## Choosing the lead width of a chaotic quantum dot

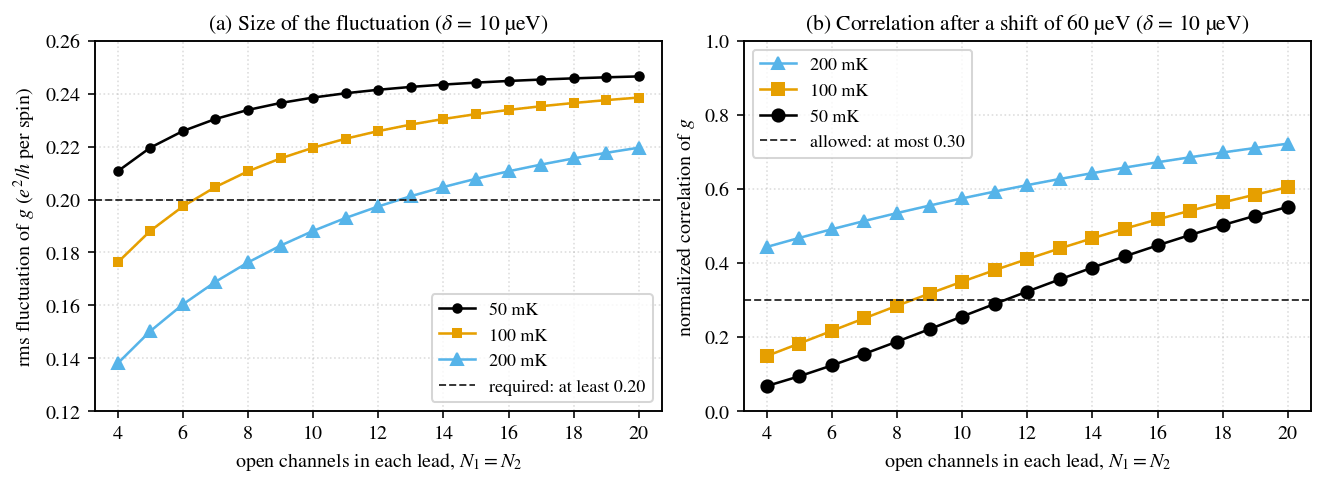

The conductance $g$ of a chaotic quantum dot fluctuates with electron energy. One dot can therefore supply many statistical samples, provided that the fluctuation is large enough to measure and that successive energy settings give nearly independent values. In the example, these demands are the dashed lines: an rms fluctuation of at least 0.20, and a correlation of at most 0.30 after a 60 µeV shift.

The number of open channels per lead, $N_1=N_2$, affects the two demands in opposite ways. It sets the escape width $\Gamma=(N_1+N_2)\delta/2\pi$, where $\delta$ is the level spacing. Wider leads shorten the electron's stay and increase $\Gamma$. Thermal averaging then removes less of the fluctuation, but the conductance also stays correlated over a larger energy shift. Panel (a) thus sets a minimum channel number and panel (b) a maximum.

**Selection.** At 100 mK, only two of the plotted channel numbers satisfy both limits on the orange curves. The larger, eight channels per lead, gives $\Gamma=16\times10/2\pi\approx25$ µeV. It also works at 50 mK, where the black curves allow a much wider choice. At 200 mK, the blue curve in (b) rules out every plotted design.

**Scaling.** The rms depends only on $\Gamma/k_BT$. In (a), 4 channels at 50 mK, 8 at 100 mK and 16 at 200 mK therefore lie at the same height. The correlation also depends on the shift relative to $\Gamma$. A 200 mK experiment can thus keep the eight-channel design if both $\delta$ and the shift are doubled, to 20 µeV and 120 µeV.

**Validity.** The curves come from a random-matrix result for many channels, averaged over thermal energies. They assume ideally coupled leads, a magnetic field that breaks time-reversal symmetry, and phase-coherent motion. Channel number and level spacing must stay constant during the shift.